The multiplet factor of N I 2p³ ⁴S – 2p²(³P)3s ⁴P, with a wrong first attempt

My first calculation of the decay rate of this multiplet, kept in section 2, is wrong. It writes l for the squared reduced element of C¹, where the larger of the two orbital quantum numbers belongs, and it ends with a rate of zero.

1. Premises and notation

I treat a free atom in LS coupling and consider electric dipole radiation. Each term belongs to one configuration, and both configurations are built from the same orthonormal orbitals. Closed shells, here 1s²2s², are spectators. I leave out the fine-structure splitting, so all components share one angular frequency ω = 2πc/λ. The lower and upper terms are

a = lⁿ α S L,
b = lⁿ⁻¹(α₁S₁L₁) l′ S L′.

Here n counts the equivalent electrons, α₁S₁L₁ is the parent term, and α and α₁ distinguish terms with equal spin and orbital momentum. The l′ orbital is empty in a, and l′ = l ± 1. The statistical weights are g_a = (2S+1)(2L+1) and g_b = (2S+1)(2L′+1). I write G for the coefficient of fractional parentage of this parent in a, and l_> for max(l, l′).

The dipole moment is −eD, with D_q = Σᵢ rᵢ C¹_q(i) and C¹_q = √(4π/3) Y₁q. The spherical harmonics have Condon–Shortley phases. The radial integral is R = ∫ P r P′ dr, where P and P′ are r times the real, normalized radial functions of the two orbitals. Round brackets with a semicolon denote a 3j symbol, curly ones a 6j symbol. For a vector operator V, I fix the reduced element by

⟨j m|V_q|j′ m′⟩ = (−1)^(j−m) (j 1 j′; −m q m′) ⟨j‖V‖j′⟩.

By the orthogonality of the 3j symbols, |⟨j‖V‖j′⟩|² is the sum of the squared matrix elements over m, q and m′, and each value of q supplies one third of it.

The multiplet strength is the same kind of sum, taken over q and over all spin and orbital projections of both terms. Since D does not act on spin,

S_mult = Σ |⟨a|D_q|b⟩|² = (2S+1) |⟨a‖D‖b⟩|².   (1)

It has the dimension of an area. The standard dipole expressions for the spontaneous decay rate and the absorption oscillator strength then read

A = e² ω³ S_mult / (3π ε₀ ħ c³ g_b),   (2)

f = 2 mₑ ω S_mult / (3 ħ g_a).   (3)

For nitrogen I have n = 3, l = 1, l′ = 0, S = 3/2, L = 0, L₁ = 1 and L′ = 1, so g_a = 4 and g_b = 12. The given wavelength is λ = 120 nm, a photon energy of 10.3 eV. I assume R = 1.0 a₀, with a₀ the Bohr radius, as a round model value. The absolute values of A and f below therefore belong to this model and not to the real atom. The ratios of wrong to right results do not depend on R.

2. The attempt (wrong)

I split the strength into the number of equivalent electrons, the weights, the parentage, a recoupling coefficient and a one-electron part:

S_mult = n (2S+1)(2L+1)(2L′+1) |G|² {l L L₁; L′ l′ 1}² T R².   (4)

Section 5 derives this form. T is the squared reduced element of C¹ between the two orbitals of the jumping electron, and I put the orbital in which the electron starts on the left. The other factors are the same in both directions, because the 6j symbol is unchanged when the pair l, L is exchanged with the pair l′, L′.

The terms of p² are ¹S, ¹D and ³P. A singlet and one more electron cannot form a quartet, so ³P is the sole parent of ⁴S and |G|² = 1. With L = 0, the 6j symbol has the magnitude 1/√[(2l+1)(2L′+1)] = 1/3. Hence

S_mult = 3 × 4 × 1 × 3 × 1 × (1/9) × T R² = 4 T R².

To find T, I work one sample, with a p orbital on the left and an s orbital on the right. Since C¹_q Y₀₀ = Y₁q/√3, there are three nonzero elements, each with square 1/3, and |⟨1‖C¹‖0⟩|² = 1. I read this 1 as the label on the left and adopt the rule

|⟨l‖C¹‖l′⟩|² = l.   (5, wrong)

In the decay the electron starts in 3s, so the label on the left is 0. The rule gives T = 0, and (2) gives

S_mult = 0,  A = 0.   (6, wrong)

On this calculation the ⁴P term could not decay to the ⁴S term by dipole radiation, although the parity changes, the spin is conserved and L changes by one.

3. The symptom

I run the same calculation in absorption. The electron now starts in 2p, rule (5) gives T = 1, and I get S_mult = 4R² and f = 0.253. One pair of terms has acquired two different strengths, 4R² going up and zero coming down.

Definition (1) forbids this. The adjoint of D_q is (−1)^q D_(−q), so |⟨a|D_q|b⟩| = |⟨b|D_(−q)|a⟩|, and the sum over q and all projections is symmetric in a and b. Eliminating S_mult between (2) and (3) gives the Einstein relation

A = [e² ω² / (2π ε₀ mₑ c³)] (g_a/g_b) f.   (7)

With my own value of f, this demands A = 3.91 × 10⁸ s⁻¹, against the zero of (6). Every factor of (4) other than T is symmetric, so the fault lies in T.

A closure sum confirms this without any reference to the direction of the transition. The C¹_q are the spherical components of a unit vector, so Σ_q |C¹_q|² = 1. I take the expectation value of this identity in each of the 2l+1 states of an orbital, insert the complete set of spherical harmonics and add. The result is

Σ over l′ of |⟨l‖C¹‖l′⟩|² = 2l+1.   (8)

Parity and the triangle rule restrict the sum to l′ = l ± 1. For a p orbital, rule (5) gives 1 + 1 = 2 where (8) requires 3. For an s orbital it gives 0 where (8) requires 1. An s orbital has the single partner l′ = 1, so (8) already fixes the element that I had set to zero: it equals 1.

4. The faulty line

The faulty line is (5). My sample had l = 1 and l′ = 0, where l and l_> coincide, so it could not distinguish between them. To get the general element I use the recurrence for C¹₀ = cos θ:

cos θ Y(l, m) = u(l+1, m) Y(l+1, m) + u(l, m) Y(l−1, m),

u(k, m) = √[(k² − m²) / ((2k−1)(2k+1))].

The coefficient linking the orbitals k−1 and k is u(k, m), whichever of them stands on the left. Its first argument is the larger quantum number, k = l_>. The projections shared by the two orbitals run from −(k−1) to k−1, and over this range

Σ (k² − m²) = (2k−1)k² − (k−1)k(2k−1)/3 = k(2k−1)(2k+1)/3.

The component q = 0 therefore contributes Σ u(k, m)² = k/3. This is one third of the squared reduced element, so

|⟨l‖C¹‖l′⟩|² = l_>  for l′ = l ± 1.   (9)

This expression is symmetric in the two orbitals. It also satisfies (8), since the partner l−1 contributes l and the partner l+1 contributes l+1.

5. The mended derivation

I begin with antisymmetry. Let |b; i⟩ be the coupled state in which electron i occupies the l′ orbital and the others, in ascending order, form the antisymmetric parent. These n states are orthonormal, because the l′ orbital is orthogonal to the shell. The normalized antisymmetric state is

|b⟩ = (1/√n) Σᵢ (−1)^(n−i) |b; i⟩.

D is symmetric in the electrons and a is antisymmetric, so the n terms contribute equally to the matrix element, which gives a factor n/√n = √n. In the term with i = n, the parts of D that act on electrons 1 to n−1 leave electron n in the l′ orbital, and their overlap with a vanishes. What remains is

⟨a|D_q|b⟩ = √n ⟨a| rₙ C¹_q(n) |b; n⟩.   (10)

Next I separate electron n in the lower term by the parentage expansion

|a⟩ = Σ over parents of G |lⁿ⁻¹(α₁S₁L₁), l; S L⟩,   (11)

with Σ |G|² = 1. The operator in (10) does not act on the parent, and different parents are orthogonal. The parent of b is thus selected from the sum, and the squared element acquires the factor n|G|².

The operator now acts on the second member of a coupled pair of orbital momenta. The standard recoupling theorem for that case gives

|⟨L₁ l L‖r C¹‖L₁ l′ L′⟩|² = (2L+1)(2L′+1) {l L L₁; L′ l′ 1}² |⟨l‖C¹‖l′⟩|² R².   (12)

Multiplying by n|G|² and by the spin factor 2S+1 of (1) produces (4). Inserting (9) gives the result, valid under the premises of section 1 for absorption and emission alike:

S_mult = n (2S+1)(2L+1)(2L′+1) |G|² {l L L₁; L′ l′ 1}² l_> R².   (13)

For the nitrogen multiplet l_> = 1, so

S_mult = 4R²,  A = e² ω³ R² / (9π ε₀ ħ c³),  f = 2 mₑ ω R² / (3ħ).   (14)

I check the factor 4 with determinants, which need neither parentage nor 6j symbols. For spin projection 3/2, the ⁴S term is the single determinant of the three p orbitals with spin up. The three orbital components of ⁴P are the determinants in which one of these p orbitals is replaced by 3s. In each of them the 3s electron has one vacant spin-up p orbital to enter, and by the Slater–Condon rule the squared element, summed over q, is R²/3. Three orbital components and four spin projections give 3 × 4 × R²/3 = 4R², as in (14).

Formula (13) also has a sum rule. Let K = S_mult/R² be its angular factor. The orthogonality of the 6j symbols gives

Σ over L′ of (2L′+1) {l L L₁; L′ l′ 1}² = 1/(2l+1).

The sum of |G|² over the parents is 1, and the sum of l_> over l′ is 2l+1. Therefore

Σ over parents, L′ and l′ of K = n g_a.   (15)

From 2p³ ⁴S the dipole operator reaches ⁴P terms with l′ = 0 or l′ = 2. For the second kind I take 2p²(³P)3d ⁴P. Its 6j symbol again has magnitude 1/3, but l_> = 2, so K = 8. The sum 4 + 8 = 12 equals n g_a = 3 × 4. Rule (5) would give 4 + 4 = 8 and lose one third of the sum.

6. The size of the error

Rule (5) multiplies the true strength by the orbital quantum number of the starting orbital divided by l_>. This ratio is 1 when the jump lowers the orbital quantum number, and (k−1)/k when the jump raises it from k−1 to k. For the two quartet multiplets I obtain:

jump         K from (13)    K from rule (5)    wrong/right
2p → 3s      4              4                  1
3s → 2p      4              0                  0
2p → 3d      8              4                  1/2
3d → 2p      8              8                  1

At 120 nm the mended model has S_mult = 4 a₀², f = 0.253 and A = 3.91 × 10⁸ s⁻¹, so that 1/A = 2.56 ns. My attempt gave A = 0. Its error in emission is the whole decay rate, for any nonzero R. In absorption its error is zero, because the starting orbital 2p happens to carry the larger quantum number.

The larger orbital quantum number k = l_> runs along the horizontal axis of the plot, which shows the strength from rule (5) divided by that from (13), a ratio independent of R and λ; only whole values of k have a meaning, and the points mark the four nitrogen jumps of the table. A jump that lowers the orbital quantum number always comes out right, while one that raises it keeps only the fraction (k−1)/k of its strength. The error shrinks as k grows, so my 3s → 2p decay at k = 1 is the worst case, the only one in which the whole strength is lost.

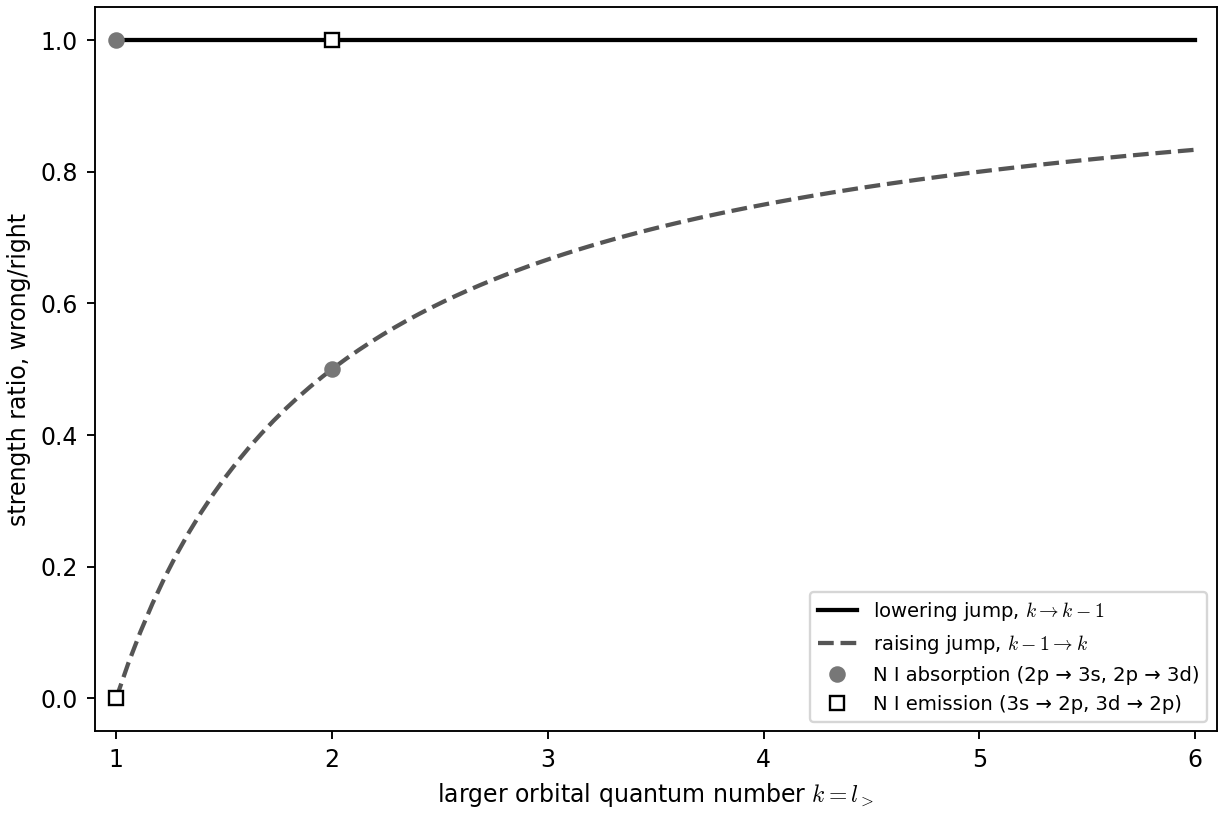

The same coincidence hides the mistake if I replace l_> by l in (13) and keep l tied to the 2p shell in both directions. The multiplet at 120 nm then comes out right both ways, since l = l_> = 1, and relation (7) is satisfied. The 3d multiplet, however, has half its proper strength in both directions, and the sum rule (15) still exposes the substitution by returning 8 in place of 12.